**The Holzapfel adapted polynomial equation AP2**

An isothermal equation of state can be built to join two kinds of information: the elastic response of a crystal at zero pressure, and the pressure of a free-electron gas at extreme density. The AP2 form does this with two coefficients, c0 and c2. The first is fixed by the high-density limit, the second by the pressure derivative of the bulk modulus.

**1. Premises and conventions**

V is the volume per atom, V0 its value at zero pressure on the chosen isotherm, and Z the number of electrons per atom. The compression variable is

x = (V/V0)^(1/3), with 0 < x ≤ 1.

Pressure P is positive in compression. The isothermal bulk modulus is K = −V(∂P/∂V)_T, its value at x = 1 is K0, and K0′ is the value of (∂K/∂P)_T at x = 1. Primes on functions of x denote derivatives with respect to x. The symbol ln is the natural logarithm.

Three premises are used.

(a) P(x) is smooth near x = 1, with P(1) = 0 and K0 > 0.

(b) As x → 0, P approaches the pressure of a nonrelativistic free-electron gas at zero temperature that contains all Z electrons of each atom.

(c) Between these ends, the pressure has the simple interpolating form chosen in Section 4.

Premises (a) and (b) are conditions on the isotherm. Premise (c) selects one function among the many that satisfy them.

**2. The free-electron limit**

Consider N electrons of mass m in a volume Ω. With two spin states, the number of states between wavenumbers k and k + dk is Ωk² dk/π². Filling them up to k_F gives

N = Ωk_F³/(3π²), so k_F = (3π²n)^(1/3), where n = N/Ω.

The kinetic energy is the integral of ħ²k²/(2m) over the filled states:

U = Ωħ²k_F⁵/(10π²m) = (3/10)Nħ²k_F²/m.

At fixed N, k_F² varies as Ω^(−2/3), and so does U. The pressure −dU/dΩ is therefore (2/3)U/Ω, that is,

P_FG = a_FG n^(5/3), a_FG = (ħ²/5m)(3π²)^(2/3). (1)

Inserting the constants gives a_FG = 2337 GPa Å⁵.

A crystal compressed to V = V0x³ has n = Z/(V0x³). Equation (1) becomes

P_FG = P_FG0 x⁻⁵, P_FG0 = a_FG (Z/V0)^(5/3). (2)

The exponent −5 is the product of the exponent 5/3 in the density and the exponent −3 that links density to x. The quantity P_FG0 is the pressure of the electron gas at the zero-pressure volume of the crystal. It serves as a scale and is not the pressure of the crystal there.

**3. Conditions at the two ends**

For 0 < x < 1, define a dimensionless function G by

P(x) = 3K0 (1 − x) x⁻⁵ G(x). (3)

The factor 1 − x carries the zero of pressure, and x⁻⁵ carries the divergence in equation (2). What remains is to find the values that G must take.

*Bulk modulus.* Since V = V0x³, dV/V = 3dx/x, and hence

K = −(x/3)P′(x). (4)

Write g(x) = x⁻⁵G(x), so that P = 3K0(1 − x)g. Then

P′ = 3K0[−g + (1 − x)g′],
P″ = 3K0[−2g′ + (1 − x)g″].

At x = 1 the first line gives P′(1) = −3K0g(1), and equation (4) gives K(1) = K0g(1). This equals K0 if g(1) = 1, which means

G(1) = 1. (5)

*High-density limit.* As x → 0, the factor 1 − x tends to 1. Equations (2) and (3) then agree to leading order if

G(0) = P_FG0/(3K0). (6)

*Pressure derivative.* Differentiating equation (4) gives K′ = −(P′ + xP″)/3. Along the isotherm dK/dP = K′/P′, so

dK/dP = −(1/3)(1 + xP″/P′). (7)

At x = 1, P′ = −3K0 and P″ = −6K0g′(1), whose ratio is P″/P′ = 2g′(1). Because G(1) = 1, g′(1) = −5 + G′(1). Equation (7) yields

K0′ = −(1/3)[1 − 10 + 2G′(1)] = 3 − (2/3)G′(1). (8)

Thus K0 and the electron-gas scale fix the end values of G, while K0′ fixes its slope at x = 1.

**4. Choice of the interpolation**

First satisfy the two end values. Let ln G be linear in x. Equation (5) requires this linear function to vanish at x = 1, so G = exp[c0(1 − x)]. Equation (6) then requires exp(c0) = P_FG0/(3K0), or

c0 = −ln(3K0/P_FG0). (9)

This form contains no free coefficient with which to set the slope at x = 1. To introduce one, multiply the exponential by 1 + q(x), where q is a polynomial. Conditions (5) and (6) survive if q(1) = 0 and q(0) = 0. A polynomial with these two zeros is divisible by x(1 − x), so the nonzero choice of lowest degree is q = c2x(1 − x). The result is the AP2 equation:

P = 3K0 (1 − x) x⁻⁵ exp[c0(1 − x)] [1 + c2x(1 − x)]. (10)

The slope of G follows from the product rule. At x = 1 the exponential has value 1 and slope −c0, while the square bracket has value 1 and slope −c2. Therefore G′(1) = −c0 − c2, and equation (8) becomes

K0′ = 3 + (2/3)(c0 + c2). (11)

Solving for the second coefficient gives

c2 = (3/2)(K0′ − 3) − c0. (12)

Equations (9), (10) and (12) determine the isotherm from V0, Z, K0 and K0′.

**5. The prediction with c2 = 0**

Setting c2 = 0 leaves the form called AP1. It has no coefficient left to adjust to K0′, so it predicts that derivative:

K0′ = 3 + 2c0/3 = 3 + (2/3)ln[P_FG0/(3K0)]. (13)

At fixed Z/V0, a larger K0 gives a smaller predicted K0′. Multiplying K0 by a factor f changes the prediction by −(2/3)ln f.

The coefficient c2 measures the departure from this prediction. Subtracting equation (13) from equation (11) at equal c0 shows that the difference between the actual K0′ and the AP1 value is 2c2/3.

For equal K0 and c0, the two pressures have the ratio

P_AP2/P_AP1 = 1 + c2x(1 − x).

The product x(1 − x) has its maximum, 1/4, at x = 1/2. For positive c2 the fractional increase in pressure is therefore at most c2/4. The ratio tends to 1 at both ends of the interval.

**6. A linear form for testing data**

Equation (9) can be written 3K0 = P_FG0 exp(−c0). Define

η = ln{P x⁵/[P_FG0(1 − x)]}.

Substituting equation (10), the exponents combine as −c0 + c0(1 − x) = −c0x, and

η = −c0x + ln[1 + c2x(1 − x)]. (14)

This requires the argument of the logarithm to be positive. Since x(1 − x) ≤ 1/4, the condition c2 > −4 ensures it throughout the interval.

With c2 = 0, a plot of η against x is a straight line from 0 at x = 0 to −c0 at x = 1. With c2 ≠ 0 the end points stay the same and the line bends. Its slope at x = 1 is −c0 − c2, which by equation (12) equals −(3/2)(K0′ − 3). The end value thus contains K0, and the end slope contains K0′.

**7. Bulk modulus and stability under compression**

Equation (4) divided by P is K/P = −(x/3) d(ln P)/dx. Taking the logarithm of equation (10) and differentiating term by term gives, for 0 < x < 1,

K/P = (1/3){5 + x/(1 − x) + c0x − c2x(1 − 2x)/[1 + c2x(1 − x)]}. (15)

Suppose c0 ≥ 0 and c2 ≥ 0. The last fraction is then smaller than 1, because

c2x(1 − 2x) ≤ c2x(1 − x) < 1 + c2x(1 − x).

The second term in the braces is positive and the third is nonnegative. The braces therefore exceed 4, and K > 4P/3 > 0. Under these sign conditions the isotherm satisfies the stability condition against a uniform change of volume at every compression. The result makes no statement about shear stability, which requires the shear elastic constants.

As x → 0, the braces tend to 5 and K/P tends to 5/3. To find the limit of dK/dP, call the right side of equation (15) f(x), so that K = Pf. Equation (4) then gives P/P′ = −x/(3f), and hence

dK/dP = f + Pf′/P′ = f − xf′/(3f). (16)

The function f is smooth at x = 0, so xf′ → 0 there, and dK/dP → 5/3. This is the value for the electron gas, whose pressure varies as V^(−5/3).

Near zero pressure, use s = 1 − V/V0. Then K = (1 − s)dP/ds. Inserting P = K0(s + bs²) and keeping terms through first order in s gives K = K0[1 + (2b − 1)s]. Since P = K0s to this order, K0′ = 2b − 1, and

P = K0[s + (K0′ + 1)s²/2 + O(s³)]. (17)

At fixed K0, the coefficient c2 therefore enters the pressure first at second order in s, through K0′.

**8. Numerical illustration: gold**

Take Z = 79, V0 = 17.0 Å³ and T = 293 K. The elastic constants compiled by D. N. Blaschke for room temperature are C11 = 192.44 GPa and C12 = 162.98 GPa. They are treated here as adiabatic, zero-pressure values at T.

*Isothermal bulk modulus.* A uniform strain ε along each cubic axis produces the normal stress (C11 + 2C12)ε and the relative volume change ε + ε + ε to first order. The adiabatic bulk modulus is therefore

K_S = (C11 + 2C12)/3 = 172.8 GPa.

An isothermal equation needs K0 = K_T. Let α be the volume expansion coefficient and C_P the heat capacity per atom at constant pressure. The entropy change dS = C_P dT/T − αV dP vanishes on an adiabat, so (∂T/∂P)_S = αVT/C_P. Inserting this temperature change into dV and dividing by −V dP gives

1/K_S = 1/K_T − α²VT/C_P. (18)

For a cubic crystal α is three times the linear coefficient, compiled by Kaye and Laby Online (NPL) as 14.2 ppm/K at 293 K. The heat capacity is assumed to be C_P = 3k_B per atom. Equation (18) then gives

K0 = K_T = 166.5 GPa.

Because of the assumed heat capacity, this value and those derived from it belong to a model of gold.

*First coefficient.* Equation (2) gives P_FG0 = 3.024 × 10⁴ GPa. From equation (9),

c0 = ln[P_FG0/(3K0)] = 4.103.

*AP1 prediction.* With c2 = 0, equation (13) gives K0′ = 5.735. Using K_S in place of K_T would lower this prediction by (2/3)ln(K_S/K_T) = 0.025.

*AP2 coefficient.* To show the role of c2, let the model have the assumed value K0′ = 6. Equation (12) gives

c2 = 0.397.

Both coefficients are positive, so the stability result of Section 7 applies.

How strongly does the choice of K0′ bend the line η(x) of Section 6? The plot shows equation (14) for K0′ = 4, 6 and 8, together with the straight AP1 line, all with Z, V0 and K0 = 166.5 GPa held fixed. The curves share both end points; the one for K0′ = 6 stays close to the AP1 line, while the smaller K0′ bends the curve clearly below it and the larger one clearly above.

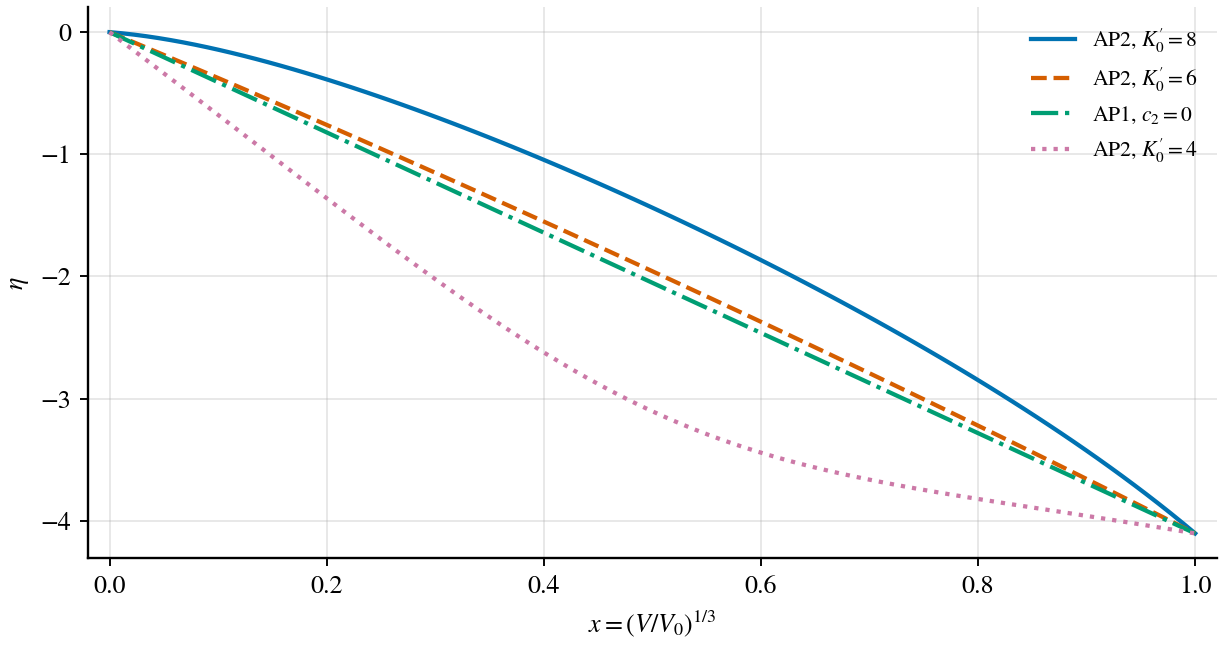

*Pressure at a chosen compression.* For V/V0 = 0.9, x = 0.96549. Equation (10) yields

P = 23.68 GPa with c2 = 0,
P = 23.99 GPa with the c2 above.

The second pressure exceeds the first by the fraction c2x(1 − x), or 1.32 percent. For the second isotherm, equation (15) gives K = 298.2 GPa at this volume, compared with 166.5 GPa at zero pressure.